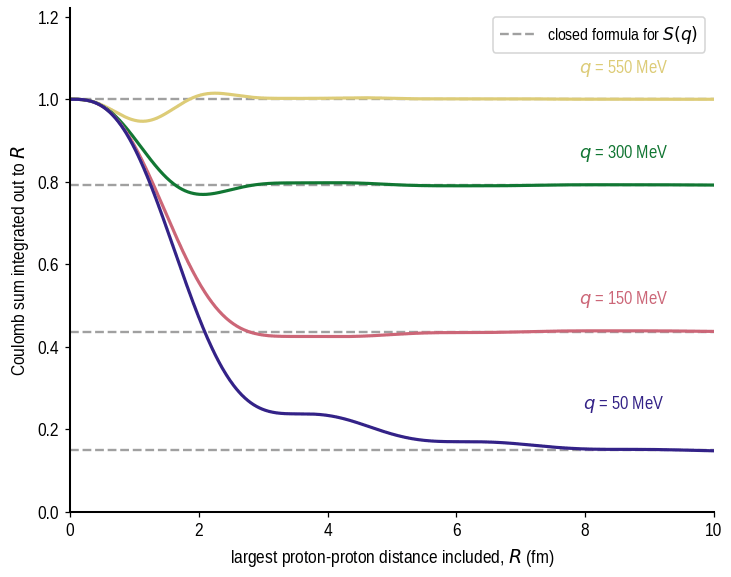

Electron scattering measures how readily a nucleus absorbs a momentum $q$ through its charge. Add up that response over all energy transfers, divide out the charge form factor of the single proton, and the result per proton is the Coulomb sum $S(q)$. It matters because it can be computed without any excited states: like the static structure factor of a liquid, it follows from how pairs are spaced in the ground state. In practice, those pair data end at some distance $R$. What does the cutoff cost?

The test case is a uniform gas of non-interacting protons with Fermi momentum $k_F=250$ MeV, for which the exact answer is known (dashed). Antisymmetry keeps like-spin protons apart, and the method integrates this exchange hole outwards, with the uniform background already removed:

$$S_R(q)=1-\frac{6}{\pi}\int_0^{k_FR} j_1(x)^2\,\frac{\sin(\kappa x)}{\kappa x}\,dx,\qquad \kappa=\frac{q}{k_F}.$$

Here $x$ is the pair distance times $k_F$, and $j_1$ is a spherical Bessel function. At $R=0$ each proton is counted alone, so every curve starts at 1.

Two lengths then shape the curves. The first belongs to the probe. The sine changes sign at a distance $\pi\hbar c/q$, where pairs stop lowering the sum and begin to raise it. For 300 MeV this is $\pi\times197.3/300\approx2.07$ fm; look for the bottom of the green curve. For 50 MeV it is 12.4 fm, beyond the frame, which is why the dark blue curve never turns upwards.

The second length belongs to the gas. Wherever $j_1$ vanishes, adding distance adds almost nothing, whatever the value of $q$. The first such zero, $x=4.49$, lies at 3.5 fm. Follow the dark blue curve there and compare its shelf with the dashed line below. A program that stops once a small step in $R$ no longer changes the result would stop on that shelf, with a sum more than half again too large. The next shelf, near 6 fm, is better but still high.

A safer stopping test compares values of $R$ separated by at least the shelf spacing, about $\pi\hbar c/k_F\approx2.5$ fm, and asks for agreement over several such steps. Small $q$ needs the longest reach, because the slowly varying sine factor lets the distant ripples of the hole add up instead of cancelling.

At large $q$ a short cutoff errs the other way. Stop the yellow curve at its dip and about 5% of the strength seems to be missing. In this gas none is: above $2k_F=500$ MeV, every struck proton finds an empty state. In a real nucleus, correlations alter the pair density and can move the sum away from 1, so a truncation error of this size could pass for physics.